Cosine-fourth shading and the telecentric wafer camera

1. The camera and the conventions

A wafer-inspection camera images a wafer onto a silicon pixel array at unit magnification, |m| = 1, and f/5.6. The question is how much light falls on a pixel at height h = 20 mm from the optical axis, compared with a pixel on the axis.

The lens is a relay of two equal thin groups, each of assumed focal length g = 60 mm. The wafer lies in the front focal plane of the first group, and the sensor lies in the back focal plane of the second. A circular stop of diameter D lies midway between the groups, at distance g from each. A chief ray is a ray through the centre of the stop. In this relay the chief rays meet the sensor at normal incidence, so the lens is image-space telecentric.

The following conventions and premises hold throughout.

• The wafer area in view is modelled as a uniform Lambertian source of assumed radiance L = 10 W m⁻² sr⁻¹.
• Wafer and sensor are in air. The lens passes an assumed fraction T = 0.8 of the radiance of every ray that clears the stop, so such a ray reaches the sensor with radiance TL.
• A slope is the tangent of the angle between a ray and the axis. A thin lens of focal length f changes the slope of a ray that crosses it at height x from t to t − x/f.
• N is the f-number, focal length over aperture diameter, of a thin lens with its stop at the lens. The relay as a whole has no finite focal length. Its label f/5.6 therefore means that its axial cone of light at the sensor equals that of a thin lens of this N at the same magnification.
• K = 1/(2 tan u) is the working f-number, where u is the half-angle of the axial cone at the sensor. For the thin lens K = N(1 + |m|), as section 5 shows.
• The lens is slow: tan²u is small against 1 and is dropped beside it.

Here K = 11.2. The relay has 2 tan u = D/g, also shown in section 5, so its stop diameter is D = g/K = 5.36 mm.

2. The WRONG attempt

The argument in this section is wrong and ends in a wrong answer. Its lines are numbered so that the fault can be located.

(W1) The working f-number is K = N(1 + |m|) = 11.2.

(W2) On the axis the irradiance is E₀ = πTL/(4K²) = 0.0501 W/m².

(W3) The line from the centre of the last group to the pixel makes an angle φ with the axis, where tan φ = h/g. This gives φ = 18.4 degrees.

(W4) By the cosine-fourth law, the irradiance at the pixel is E = E₀ cos⁴φ.

(W5) Since cos⁴φ = 0.810, the pixel receives E = 0.0406 W/m². It is darker than the axial pixel by 19 %, and its signal must be multiplied by 1/cos⁴φ = 1.23 to flatten the image.

Wrong answer: the outer pixel loses 19 % of its light.

3. The symptom

The power budget of a single pixel does not close. Take a pixel of side p = 5 µm. At unit magnification it receives the light of a wafer patch of the same area p².

Follow a ray that leaves the wafer at height x with slope t. It meets the first group at height x + gt and leaves with slope

t − (x + gt)/g = −x/g.

After a further distance g it crosses the stop at height

x + gt − x = gt.

The starting height x has dropped out. The stop therefore accepts the same slopes, |t| ≤ (D/2)/g, from a patch at the edge of the field as from a patch on the axis.

The groups must also be wide enough to pass these rays. The largest ray height at either group is h + D/2 = 22.7 mm, which is less than the assumed clear radius of 25 mm. No accepted ray is cut off.

Both patches are Lambertian with the same radiance, so each sends the same power through the lens. After the factor T this is πTLp² tan²u = 1.25 × 10⁻¹² W per patch. Line (W5) delivers 1.01 × 10⁻¹² W to the outer pixel. The difference, 2.38 × 10⁻¹³ W, has left the wafer, passed the stop and survived the losses counted in T, yet it arrives nowhere. The answer contradicts conservation of energy.

4. The faulty line

The fault is in (W4). Lines (W1) and (W2) are sound, and (W3) correctly computes the angle of a line drawn in the camera. But the angle in the cosine-fourth law is that of the chief ray at the sensor. The line in (W3) is no chief ray of this lens. The chief ray reaches the pixel parallel to the axis, so its angle is 0, whatever the height h.

5. The mended derivation

Step 1: light from a pupil at a finite distance.

The exit pupil is the image of the stop as seen from the sensor. Let it be a disc of area A, parallel to the sensor and at distance z from it. An element dA of the pupil sends a ray of length r to the pixel, at angle α to the axis. The element subtends the solid angle dA cos α / r² at the pixel, and the tilt of the ray against the pixel surface gives a second factor cos α. Hence

dE = TL cos²α dA / r².

Because r = z/cos α, this becomes

dE = TL cos⁴α dA / z².

Two of the four cosines come from the longer distance, one from the tilted pupil and one from the tilted pixel. For a slow lens α is replaced over the whole pupil by the chief-ray angle θ, and

E = TLA cos⁴θ / z², with tan θ = h/z.  (1)

Step 2: a thin lens with its stop at the lens.

The exit pupil is now the lens aperture, so A = πD²/4 with D the aperture diameter, and z is the image distance. With object distance s, the lens equation 1/s + 1/z = 1/f and |m| = z/s give

z = f(1 + |m|).

The axial cone has 2 tan u = D/z = 1/[N(1 + |m|)], which confirms K = N(1 + |m|). Equation (1) becomes

E = πTL cos⁴θ / [4N²(1 + |m|)²].  (2)

For a distant scene |m| tends to 0, and

E = πTL cos⁴θ / (4N²).  (3)

The chief ray crosses the centre of the thin lens without a change of slope. In (2) and (3), θ is therefore also the field angle on the scene side.

Step 3: the telecentric relay.

Continue the ray of section 3. It crosses the stop at height gt with slope −x/g and meets the second group at height gt − x. It leaves with slope

−x/g − (gt − x)/g = −t,

and reaches the sensor at height

gt − x − gt = −x.

The image is inverted and has unit magnification. The slopes that arrive at an image point fill the range |t| ≤ (D/2)/g, centred on zero. The same map holds in both transverse directions, so every pixel sees a circular cone about its own normal with

2 tan u = D/g = 1/K.

This half-angle does not depend on h. Integrating over the cone gives

E = TL ∫ cos α dΩ = 2πTL ∫₀ᵘ cos α sin α dα = πTL sin²u.

With 2 tan u = 1/K, sin²u = 1/(1 + 4K²), so

E = πTL / (1 + 4K²).  (4)

For a slow lens this is

E = πTL / (4K²) = πTL / [4N²(1 + |m|)²],  (5)

at every pixel whose cone is not cut off. Dropping the 1 beside 4K² raises the result by the fraction 1/(4K²), here 0.199 %.

Correct answer: the outer pixel receives E = 0.0501 W/m², the same as the axial pixel.

Step 4: the two cases agree.

Write the pupil radius in (1) as z tan u. Then A = πz² tan²u, and

E = πTL tan²u cos⁴θ, with tan θ = h/z.  (6)

Move the exit pupil away from the sensor while holding u and h fixed. As z grows without limit, θ tends to 0, cos⁴θ tends to 1, and (6) turns into (5). The cosine-fourth law thus gives the telecentric result once the chief-ray angle is put into it.

How does the shading fade as the exit pupil recedes? The plot shows E from (6), divided by its axial value E₀, against the pixel height h for three pupil distances z and for the telecentric limit, with u held fixed and g = 60 mm. At h = 20 mm the loss shrinks from 19 % for z = g to 1.37 % for z = 4g, and in the telecentric limit the line is flat.

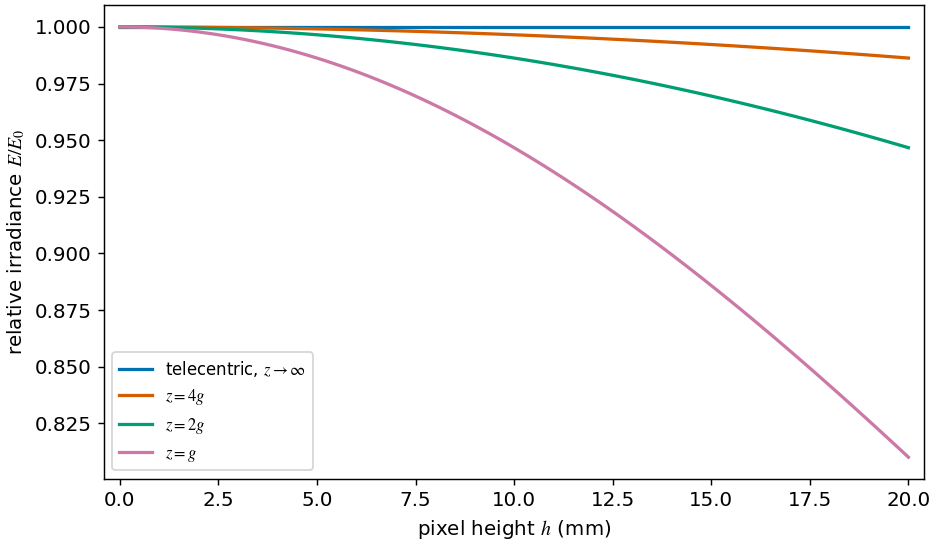

Equation (6) also shows which lens the wrong answer describes. It is a lens with its exit pupil at z = g. A thin lens with its stop at the lens has this pupil distance at the present magnification if its focal length is g/(1 + |m|) = 30 mm. For that lens the outer pixel does lose 19 %.

6. The size of the error

The wrong formula multiplies the true irradiance by cos⁴φ = (1 + h²/g²)⁻². For four pixel heights in the f/5.6 camera at unit magnification this gives:

• h = 5.0 mm: predicted loss 1.37 %, true loss 0
• h = 10.0 mm: predicted loss 5.33 %, true loss 0
• h = 15.0 mm: predicted loss 11.4 %, true loss 0
• h = 20.0 mm: predicted loss 19 %, true loss 0

The relative error depends on h/g and not on N. The f-number sets the common level E₀ and drops out of the ratio.

In the pixel the error appears as missing photoelectrons. Let the light be monochromatic with wavelength λ = 550 nm, the exposure time τ = 1 ms, and the assumed quantum efficiency η = 0.6, equal for all pixels. The mean number of photoelectrons is

n = ηEp²τλ/(hₚc),

where hₚ is Planck's constant and c the speed of light. The correct irradiance gives n = 2080 at the outer pixel, and the wrong one gives 1685. The shortfall is 395 electrons. If the photoelectron count follows Poisson statistics, its standard deviation is √n = 45.6 electrons, so the shortfall amounts to 8.67 standard deviations of a single exposure.

The error becomes visible when the prediction is used as a correction. The uncorrected image of the uniform wafer area is already flat. Multiplying the outer pixel by 1/cos⁴φ makes it 23.5 % too bright. For this relay the optical shading factor is 1 at every pixel considered here, and the gain derived from it is also 1.